# Inferring two ion ranges from the escape current of a boron-doped silicon layer

A boron-10 nucleus that captures a neutron in a doped epitaxial layer emits an alpha particle and a lithium ion. The ions that leave the layer can deposit charge in a neighbouring circuit. Their escape current depends on the capture rate and on the two ion ranges, and these three parameters can be recovered from currents counted at different layer thicknesses.

## The problem

Four silicon epitaxial layers contain the same uniform concentration of boron-10 and stand in the same neutron flux. A detector counts every ion that leaves the front face, whatever its remaining energy. The substrate contains no boron-10, and background has been subtracted. The readings below were made up for this exercise and rounded as counting data are.

| Layer | Thickness (nm) | Ions per area and time (cm⁻² s⁻¹) |
|---|---:|---:|
| 1 | 1000 | 360 |
| 2 | 2000 | 597 |
| 3 | 8000 | 820 |
| 4 | 3500 | 761 |

Each reading has a standard uncertainty $\sigma$ of 1 cm⁻² s⁻¹, and the errors are independent. The thicknesses are first taken as free of error.

Find the capture rate per volume $C$, the alpha range $R_\alpha$ and the lithium range $R_L$ from layers 1 to 3, with their uncertainties. Then use layer 4 as a check.

The model has these premises:

- $C$ is uniform through each layer and the same in all four.
- Each capture emits one alpha particle and one lithium ion, in opposite directions, with an isotropic distribution of the common axis.
- Tracks are straight, and each species has a single range in the layer.
- The alpha particle has the longer range, $R_\alpha>R_L$.
- Layers 1 and 2 are thinner than both ranges, and layer 3 is thicker than both. The inferred ranges must confirm this.

## Escape of one species

Let $z$ be the depth of a capture below the front face, and $\mu$ the cosine of the angle between the ion's direction and the outward normal. For isotropic emission $\mu$ is uniformly distributed between $-1$ and $1$, with density $1/2$.

An outward-moving ion travels a distance $z/\mu$ to the face. It escapes if this distance is at most its range $R$, so that $\mu\ge z/R$. For $z\le R$ the escape probability is

$$
p(z)=\frac12\int_{z/R}^{1}d\mu=\frac12\left(1-\frac zR\right),
$$

and for $z>R$ it is zero. The current through the front face is the integral of $C\,p(z)$ over depth. For $t\le R$,

$$
J_R(t)=\frac C2\int_0^t\left(1-\frac zR\right)dz
=\frac{Ct}{2}\left(1-\frac{t}{2R}\right).
$$

For $t\ge R$ the integral stops at $z=R$, which gives

$$
J_R=\frac{CR}{4}.
$$

Silicon deeper than $R$ adds nothing to the current of that species.

## Two species and three thickness regimes

The alpha and lithium currents add. Since the two ions of a pair move in opposite directions, at most one of them crosses the front face, and each counted ion belongs to a different capture. The total current is

$$
J(t)=
\begin{cases}
Ct\left[1-\dfrac t4\left(\dfrac1{R_\alpha}+\dfrac1{R_L}\right)\right], & t\le R_L,\\
C\left[\dfrac t2-\dfrac{t^2}{4R_\alpha}+\dfrac{R_L}{4}\right], & R_L\le t\le R_\alpha,\\
\dfrac C4\left(R_\alpha+R_L\right), & t\ge R_\alpha.
\end{cases}
$$

In the first regime the ranges enter through the sum of their reciprocals. Readings from thin layers therefore determine $C$ and that sum, but cannot separate the ranges. A saturated reading supplies their ordinary sum once $C$ is known. The two sums together fix both ranges.

## Inversion

Divide the thin-layer current by thickness:

$$
\frac{J(t)}t=C-bt,\qquad
b=\frac C4\left(\frac1{R_\alpha}+\frac1{R_L}\right).
$$

This is a straight line in $t$. With $\Delta t=t_2-t_1$, its slope and intercept follow from layers 1 and 2:

$$
b=\frac{J_1/t_1-J_2/t_2}{\Delta t},\qquad
C=\frac{t_2J_1/t_1-t_1J_2/t_2}{\Delta t}.
$$

Layer 3 gives the sum of the ranges,

$$
S=R_\alpha+R_L=\frac{4J_3}{C}.
$$

Let $P=R_\alpha R_L$. The sum of reciprocals is $S/P$, so $b=CS/(4P)$. Substituting $CS=4J_3$ gives

$$
P=\frac{J_3}{b}.
$$

The two ranges are the roots of $x^2-Sx+P=0$:

$$
R_\alpha=\frac{S+D}{2},\qquad R_L=\frac{S-D}{2},\qquad
D=R_\alpha-R_L=\sqrt{S^2-4P}.
$$

The roots are real if $4J_3b/C^2\ge1$. This condition tests the readings before any range is calculated. Here the ratio is 1.135, so two distinct real ranges exist.

The intermediate values are:

- $b$ = 6.15 × 10⁹ cm⁻⁴ s⁻¹
- $C$ = 4.215 × 10⁶ cm⁻³ s⁻¹
- $S$ = 7782 nm
- $P$ = 1.333 × 10⁷ nm²

They give $R_\alpha$ = 5235 nm and $R_L$ = 2547 nm.

## How reading errors reach the parameters

To first order, small reading errors $\delta J_i$ change the intercept and slope by

$$
\delta C=c_1\delta J_1+c_2\delta J_2,\qquad
c_1=\frac{t_2}{t_1\Delta t},\quad c_2=-\frac{t_1}{t_2\Delta t},
$$

$$
\delta b=\frac{\delta J_1}{t_1\Delta t}-\frac{\delta J_2}{t_2\Delta t}.
$$

The sum and product of the ranges then change by

$$
\delta S=S\left(\frac{\delta J_3}{J_3}-\frac{\delta C}{C}\right),\qquad
\delta P=P\left(\frac{\delta J_3}{J_3}-\frac{\delta b}{b}\right).
$$

Differentiating $x^2-Sx+P=0$ gives $(2x-S)\delta x=x\,\delta S-\delta P$. The factor $2x-S$ equals $D$ at $x=R_\alpha$ and $-D$ at $x=R_L$. Hence

$$
\delta R_\alpha=\frac{R_\alpha\delta S-\delta P}{D},\qquad
\delta R_L=\frac{\delta P-R_L\delta S}{D}.
$$

Write these as $\delta R_\alpha=\sum_iA_i\delta J_i$ and $\delta R_L=\sum_iL_i\delta J_i$. Inserting $\delta S$ and $\delta P$ gives the alpha coefficients

$$
A_1=\frac{P/b-R_\alpha St_2/C}{D\,t_1\Delta t},\quad
A_2=\frac{R_\alpha St_1/C-P/b}{D\,t_2\Delta t},\quad
A_3=\frac{R_\alpha^2}{J_3D},
$$

and the lithium coefficients

$$
L_1=\frac{R_LSt_2/C-P/b}{D\,t_1\Delta t},\quad
L_2=\frac{P/b-R_LSt_1/C}{D\,t_2\Delta t},\quad
L_3=-\frac{R_L^2}{J_3D}.
$$

The third coefficients use $R_\alpha S-P=R_\alpha^2$ and $P-R_LS=-R_L^2$. Their denominator shows a weakness of the inversion: at fixed $S$ and $J_3$, both grow without bound as the two ranges approach each other.

A reading that is too high by one standard uncertainty shifts the ranges as follows.

| Reading raised by $\sigma$ | Shift of $R_\alpha$ (nm) | Shift of $R_L$ (nm) |
|---|---:|---:|
| Layer 1 | 8.8 | −46 |
| Layer 2 | −22 | 32 |
| Layer 3 | 12 | −2.9 |

Layer 2 contributes most to the error of $R_\alpha$, and layer 1 contributes most to that of $R_L$. With these thicknesses and equal reading errors, a longer count on those two layers addresses the largest contributions.

For independent errors the variances add:

$$
\sigma_C=\sigma\sqrt{c_1^2+c_2^2},\qquad
\sigma_\alpha=\sigma\sqrt{\sum_iA_i^2},\qquad
\sigma_L=\sigma\sqrt{\sum_iL_i^2}.
$$

The inferred parameters are therefore:

| Parameter | Value | Standard uncertainty |
|---|---:|---:|
| $C$ (cm⁻³ s⁻¹) | 4.215 × 10⁶ | 2.1 × 10⁴ |
| $R_\alpha$ (nm) | 5235 | 27 |
| $R_L$ (nm) | 2547 | 56 |

The regime premises hold with a margin of more than three standard uncertainties: layer 2 is thinner than $R_L$, and layer 3 is thicker than $R_\alpha$.

The two range errors come from the same readings and are correlated. Their correlation coefficient is

$$
\rho=\frac{\sum_iA_iL_i}{\sqrt{\sum_iA_i^2\,\sum_iL_i^2}},
$$

which equals −0.76. The negative sign means that an overestimated alpha range tends to accompany an underestimated lithium range.

## Check with the fourth layer

Layer 4 has a thickness between the two inferred ranges, so the middle regime applies:

$$
J(t_4)=C\left[\frac{t_4}{2}-\frac{t_4^2}{4R_\alpha}+\frac{R_L}{4}\right].
$$

The predicted current is 759.4 cm⁻² s⁻¹. Its error must include the correlations among $C$, $R_\alpha$ and $R_L$. The chain rule does this by returning to the independent readings:

$$
K_i=\frac{\partial J(t_4)}{\partial J_i}
=\frac{J(t_4)}C c_i+\frac{Ct_4^2}{4R_\alpha^2}A_i+\frac C4L_i,
\qquad c_3=0.
$$

The prediction has the standard uncertainty $\sigma\sqrt{\sum_iK_i^2}$, or 1.6 cm⁻² s⁻¹. The fourth reading was not used in the inversion, so its own variance adds. The difference between reading and prediction has the standard uncertainty

$$
\sigma_d=\sigma\sqrt{1+\sum_iK_i^2},
$$

which is 1.9 cm⁻² s⁻¹. The observed difference is 1.6 cm⁻² s⁻¹. It is smaller than $\sigma_d$, so the fourth reading is compatible with the inferred parameters.

The plot below shows the total current $J(t)$ for the inferred values of $C$, $R_\alpha$ and $R_L$, together with the four readings. The curve passes through the readings of layers 1 to 3, which fixed these parameters, and close to that of layer 4, which lies between the two ranges. Beyond $R_\alpha$ the current no longer grows with thickness.

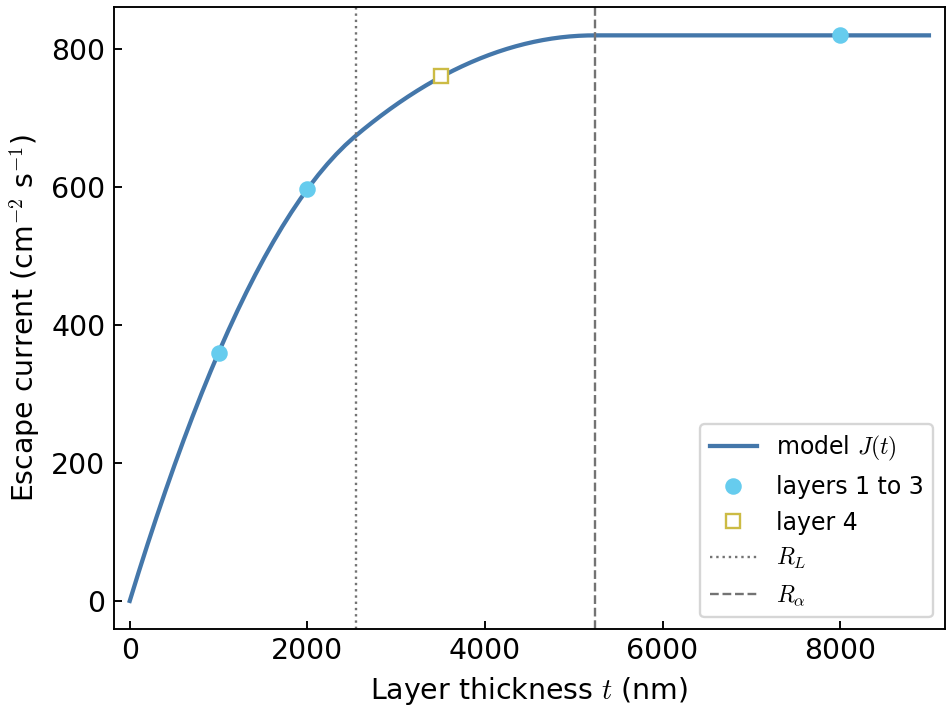

## Errors shared by all layers

A detector efficiency or counting area that is wrong by the same factor in every measurement multiplies all $J_i$ by a common factor. Then $C$ and $b$ are multiplied by this common factor, while $S=4J_3/C$ and $P=J_3/b$ stay unchanged. Such an error biases the capture rate but leaves both ranges intact.

A common thickness factor $\lambda$ acts differently. It divides $C$ by $\lambda$ and $b$ by $\lambda^2$. Thus $S$ is multiplied by $\lambda$, $P$ by $\lambda^2$, and both ranges by $\lambda$.

For an assumed common thickness error of 1 %, the inferred alpha range shifts by 52 nm. This exceeds its standard uncertainty from the readings.